\section*{Exact variance of the yield--slot correlation under randomized wafer order}

A correlation between wafer yield and slot position can point to a process step as the root cause of a yield loss. It can also arise by chance, because good and poor wafers happened to be loaded in a suggestive order. If the order was randomized before the step, the size of this chance correlation follows from counting. Its mean is zero and its variance is $1/(n-1)$ for a lot of $n$ wafers, with no assumption about the shape of the yield distribution.

\subsection*{Premises and conventions}

Number the wafers $i=1,\dots,n$ and the slots $j=1,\dots,n$, with $n\ge 2$. Let $\pi(j)$ be the wafer that occupies slot $j$. The derivation uses three premises.

\begin{enumerate}
\item \textbf{Random order.} Each of the $n!$ possible orders $\pi$ has the same probability, $1/n!$.
\item \textbf{Fixed yields.} Wafer $i$ has the final yield $y_i$ whatever order is drawn. This is the null hypothesis of the diagnosis: the loading order at the step has no influence on yield.
\item \textbf{Spread.} The yields $y_i$ are not all equal, and neither are the slot scores $x_j$. For position in the boat, $x_j=j$.
\end{enumerate}

The third premise is needed because a correlation coefficient with a constant variable would be $0/0$. The symbols $\mathrm{E}$ and $\mathrm{Var}$ denote mean and variance over the random orders. The yields and the slot scores are constants in these averages.

Subtract the means $\bar x=\frac1n\sum_j x_j$ and $\bar y=\frac1n\sum_i y_i$, and define
\begin{equation}
a_j=x_j-\bar x,\qquad b_i=y_i-\bar y,\qquad
A=\sum_{j=1}^n a_j^2,\qquad B=\sum_{i=1}^n b_i^2 .
\label{eq:defs}
\end{equation}
Then $\sum_j a_j=0$ and $\sum_i b_i=0$, and the third premise gives $A>0$ and $B>0$. The Pearson correlation between slot score and yield is
\begin{equation}
r=\frac{S}{\sqrt{AB}},\qquad S=\sum_{j=1}^n a_j\,b_{\pi(j)} .
\label{eq:r}
\end{equation}
Reordering the wafers changes neither $\bar y$ nor $B$. The denominator is therefore the same constant for every order, and all the randomness of $r$ sits in $S$.

\subsection*{Step 1: one slot}

Fix a slot $j$ and a wafer $i$. If wafer $i$ sits in slot $j$, the other $n-1$ wafers can be arranged in $(n-1)!$ ways. Hence
\begin{equation}
P\bigl(\pi(j)=i\bigr)=\frac{(n-1)!}{n!}=\frac1n .
\end{equation}
The centred yield found in slot $j$ therefore has the moments
\begin{equation}
\mathrm{E}\,b_{\pi(j)}=\frac1n\sum_{i=1}^n b_i=0,\qquad
\mathrm{E}\,b_{\pi(j)}^2=\frac1n\sum_{i=1}^n b_i^2=\frac{B}{n}.
\label{eq:one}
\end{equation}
Since expectation is linear, the mean of the correlation follows at once:
\begin{equation}
\mathrm{E}\,r=\frac{1}{\sqrt{AB}}\sum_{j=1}^n a_j\,\mathrm{E}\,b_{\pi(j)}=0 .
\label{eq:mean}
\end{equation}

\subsection*{Step 2: two slots}

The yields in two different slots are not independent, because one wafer cannot occupy both. Fix slots $j\ne k$ and wafers $i\ne l$. With wafer $i$ in slot $j$ and wafer $l$ in slot $k$, the remaining wafers can be arranged in $(n-2)!$ ways, so
\begin{equation}
P\bigl(\pi(j)=i,\ \pi(k)=l\bigr)=\frac{(n-2)!}{n!}=\frac{1}{n(n-1)} .
\label{eq:pair}
\end{equation}
The mean product is the sum over all pairs of different wafers, weighted with this probability:
\begin{equation}
\mathrm{E}\bigl[b_{\pi(j)}b_{\pi(k)}\bigr]
=\frac{1}{n(n-1)}\sum_{i\ne l} b_i b_l .
\end{equation}
To evaluate the sum, expand the square of $\sum_i b_i$, which is zero:
\begin{equation}
0=\Bigl(\sum_{i=1}^n b_i\Bigr)^2=\sum_{i=1}^n b_i^2+\sum_{i\ne l}b_i b_l
\quad\Longrightarrow\quad \sum_{i\ne l}b_i b_l=-B .
\end{equation}
Therefore
\begin{equation}
\mathrm{E}\bigl[b_{\pi(j)}b_{\pi(k)}\bigr]=-\frac{B}{n(n-1)},\qquad j\ne k .
\label{eq:two}
\end{equation}
The sign is negative: a wafer above the mean in one slot leaves a remainder whose average is below the mean for the other slots.

\subsection*{Step 3: the variance}

Because $\mathrm{E}\,S=0$, the variance of $S$ equals $\mathrm{E}\,S^2$. Squaring the sum and separating equal from unequal slots gives
\begin{equation}
\mathrm{Var}\,S=\sum_{j=1}^n a_j^2\,\mathrm{E}\,b_{\pi(j)}^2
+\sum_{j\ne k}a_j a_k\,\mathrm{E}\bigl[b_{\pi(j)}b_{\pi(k)}\bigr].
\end{equation}
The slot scores are centred too, so the same expansion as before yields $\sum_{j\ne k}a_ja_k=-A$. Insert this with \eqref{eq:one} and \eqref{eq:two}:
\begin{equation}
\mathrm{Var}\,S=\frac{AB}{n}+\frac{AB}{n(n-1)}
=\frac{AB}{n}\cdot\frac{n}{n-1}=\frac{AB}{n-1}.
\label{eq:varS}
\end{equation}
Division by the constant $AB$ gives the result,
\begin{equation}
\boxed{\ \mathrm{E}\,r=0,\qquad \mathrm{Var}\,r=\frac{1}{n-1}\ }
\label{eq:main}
\end{equation}
The yields entered through $B$ alone, and $B$ cancelled. The slot scores entered through $A$ alone, and $A$ cancelled as well. The result therefore also holds for a score such as the squared distance from the boat centre, provided that the score is fixed without reference to the yields and is not constant.

\subsection*{Same variance, different distributions}

The variance does not depend on the yields, but the full distribution of $r$ does. Three wafers show this. Let the centred slot scores be $-1,0,1$.

If the centred yields are proportional to $-1,0,1$, the six orders give $r=1$ once, $r=\frac12$ twice, $r=-\frac12$ twice and $r=-1$ once. The mean square is $\frac16\left(1+4\cdot\frac14+1\right)=\frac12$.

If instead two wafers have equal yields and the third is better, $r$ depends on the slot of the better wafer alone. It takes the values $-\frac{\sqrt3}{2}$, $0$ and $\frac{\sqrt3}{2}$, each with probability $\frac13$. The mean square is $\frac13\cdot 2\cdot\frac34=\frac12$.

Both cases agree with $1/(n-1)=\frac12$. Yet $|r|=1$ has probability $\frac13$ in the first case and $0$ in the second. The variance alone thus does not fix a tail probability.

\subsection*{Why a random rotation does not suffice}

Equation \eqref{eq:pair} requires that every pair of wafers can reach every pair of slots with equal probability. Starting the loading at a random wafer and keeping the cyclic sequence violates this. Take four wafers whose centred yields, in their original sequence, are proportional to $-3,-1,1,3$, and use the same numbers as slot scores. The four rotations give $r=1,-\frac15,-\frac35,-\frac15$. Their mean is zero, but their mean square is $\frac{9}{25}$ instead of $\frac13$. The first premise therefore calls for a full shuffle.

\subsection*{From the variance to a bound on chance}

Let $0<t\le1$. Whenever $|r|\ge t$, the ratio $r^2/t^2$ is at least 1; otherwise it is at least 0. Averaging over all orders gives Chebyshev's inequality for this case:
\begin{equation}
P\bigl(|r|\ge t\bigr)\le\frac{\mathrm{E}\,r^2}{t^2}=\frac{1}{(n-1)\,t^2}.
\label{eq:cheb}
\end{equation}
It holds for every set of yields allowed by the premises. Since $t\le1$, the right-hand side cannot fall below $1/(n-1)$.

\subsection*{If the step does have a slot effect}

Suppose now that the step adds a linear trend, so that the yield observed in slot $j$ is $z_j=y_{\pi(j)}+\beta a_j$. For $\beta\neq0$ the second premise fails for the observed yields, but it still holds for the baseline yields $y_i$. The least-squares slope of $z_j$ against slot score is
\begin{equation}
\hat\beta=\frac1A\sum_{j=1}^n a_j z_j=\beta+\frac{S}{A},
\label{eq:slope}
\end{equation}
where $\sum_j a_j\bar y=0$ was used. From $\mathrm{E}\,S=0$ and \eqref{eq:varS},
\begin{equation}
\mathrm{E}\,\hat\beta=\beta,\qquad
\mathrm{Var}\,\hat\beta=\frac{B}{(n-1)A}.
\end{equation}
Randomization thus makes the fitted slope an unbiased estimate of the trend in this additive model. Here $B$ belongs to the baseline yields, not to the observed ones.

\subsection*{Numerical illustration: a SiC anneal lot}

A lot of 13 SiC wafers is fully shuffled before a high-temperature anneal, and the slot of each wafer is recorded. The following final yields are the given data of this exercise.

\begin{center}
\small
\setlength{\tabcolsep}{4pt}
\begin{tabular}{l|ccccccccccccc}
Slot $j$ & 1 & 2 & 3 & 4 & 5 & 6 & 7 & 8 & 9 & 10 & 11 & 12 & 13\\ \hline
Yield $z_j$ (\%) & 83 & 79 & 82 & 80 & 76 & 78 & 81 & 74 & 77 & 72 & 75 & 70 & 73
\end{tabular}
\end{center}

The centred slot scores are $a_j=j-7$, so $A=\sum_j a_j^2=182$. Under the null hypothesis the observed yields are the fixed yields in their drawn order, and $B=\sum_j z_j^2-\frac1n\bigl(\sum_j z_j\bigr)^2$. Because $\sum_j a_j=0$, the numerator of the correlation can be computed from the uncentred yields:
\begin{equation}
r_{\mathrm{obs}}=\frac{\sum_j a_j z_j}{\sqrt{AB}}=-0.844 .
\end{equation}
Yield falls towards higher slot numbers. The null standard deviation from \eqref{eq:main} is
\begin{equation}
\sqrt{\mathrm{Var}\,r}=\frac{1}{\sqrt{n-1}}=0.289,
\end{equation}
so the observed correlation lies 2.92 standard deviations from zero. With $t=|r_{\mathrm{obs}}|$, inequality \eqref{eq:cheb} gives
\begin{equation}
P\bigl(|r|\ge|r_{\mathrm{obs}}|\bigr)\le 0.117 .
\end{equation}
If the slot had no influence, at most 11.7\% of all loading orders would produce a correlation this strong in either direction.

This bound lies above a chosen rejection level of 5\%, so it does not justify rejecting the null hypothesis at that level. For this lot size no correlation could do so through \eqref{eq:cheb}, whose smallest possible value is $1/(n-1)$, or 8.33\%. By the first premise, the exact probability under the null hypothesis is the number of orders of these yields with $|r|\ge|r_{\mathrm{obs}}|$, divided by $n!$.

The bound for 13 wafers stays above the rejection level of 5\% all the way to $t=1$, whereas the bound for 25 wafers crosses it at $t=0.913$. The figure shows the right-hand side of \eqref{eq:cheb} against the threshold $t$ for these two lot sizes, with the observed $|r_{\mathrm{obs}}|$ of the SiC lot marked.

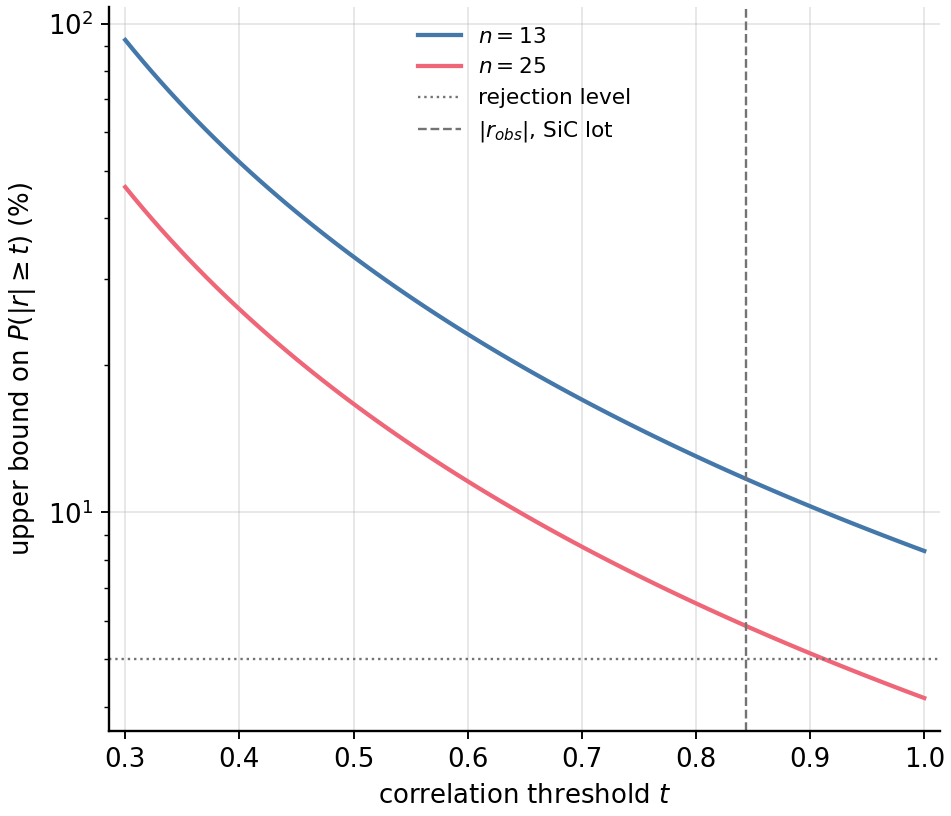

In the additive trend model, \eqref{eq:slope} estimates the slot effect as $\hat\beta=-0.874$ percentage points of yield per slot.